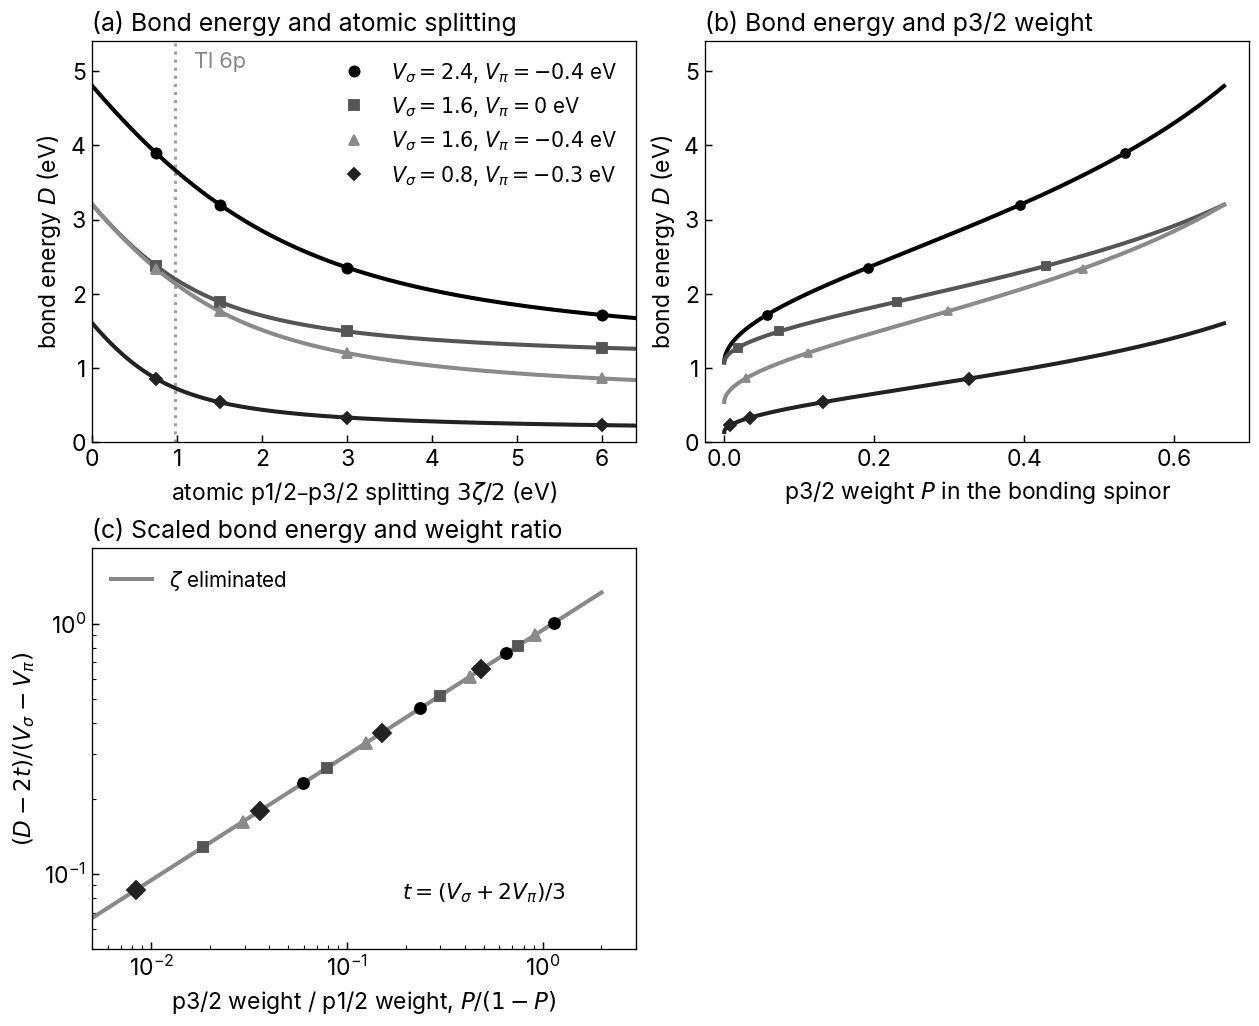

Start at the left edge of panel (b). The curves with circles and squares leave from the same energy, although their σ couplings are 2.4 and 1.6 eV. Now go up to $P=0.4$, subtract that common starting energy from both curves, and compare what remains. The circles have gained about 1.7 times as much as the squares.

The two axes here come from different operations on one model: two p-electron atoms at fixed distance, with orthogonal orbitals and one radial function for p1/2 and p3/2. $D$ is an energy difference, two electrons in separate p1/2 levels minus the same two in the lowest molecular spinor pair. $P$ is a projection: how much p3/2 that spinor contains. What ties them together?

In all four sets the π coupling $V_\pi$ is less than half the σ coupling $V_\sigma$ in size. That keeps the σ-bonding spinor, with its π-antibonding admixture, lowest at every spin-orbit strength. Write it as one p1/2 and one p3/2 combination. The p1/2 row of the eigenvalue equation contains the energy, the coupling $c$ between the two, and the ratio of their amplitudes. The p3/2 level itself sits in the other row. Measured from the free p1/2 level, then, the spin-orbit strength $\zeta$ drops out:

$$D=2t+2c\sqrt{\frac{P}{1-P}},\qquad c=\frac{\sqrt2}{3}(V_\sigma-V_\pi).$$

Here $t=(V_\sigma+2V_\pi)/3$ is the coupling within p1/2. It sets the common start, since circles and squares share the same $t$. The difference $V_\sigma-V_\pi$ sets the climb: 2.8 against 1.6 eV, a ratio of 1.75, which is what we just read.

Panel (c) divides that difference out, and all four parameter sets fall on one line. Follow it across two decades in weight ratio and see how far it rises. That is the square root: the energy follows an amplitude, while a population analysis reports its square.

The consequence is largest where the population looks negligible. Take the leftmost triangle in (c), with a p3/2 weight of about 3 %. Read its height and multiply by $V_\sigma-V_\pi=2.0$ eV. Set the result beside $2t=0.53$ eV, the bond that pure p1/2 would give. More than a third of $D$ is there only because of those three per cent, and the cost of promotion has already been paid.

So if you know the two couplings at your geometry, and the π one is below half the σ one in size, a population gives you the orbital bond energy, and the energy gives you the population. You don't need the atomic splitting for either. This $D$ leaves out electron repulsion, core repulsion and relaxation of the distance, so don't compare it with a dissociation energy. And the dotted line in (a) marks the splitting of the thallium atom; the closed-shell σ bond assumed here is not a description of Tl$_2$.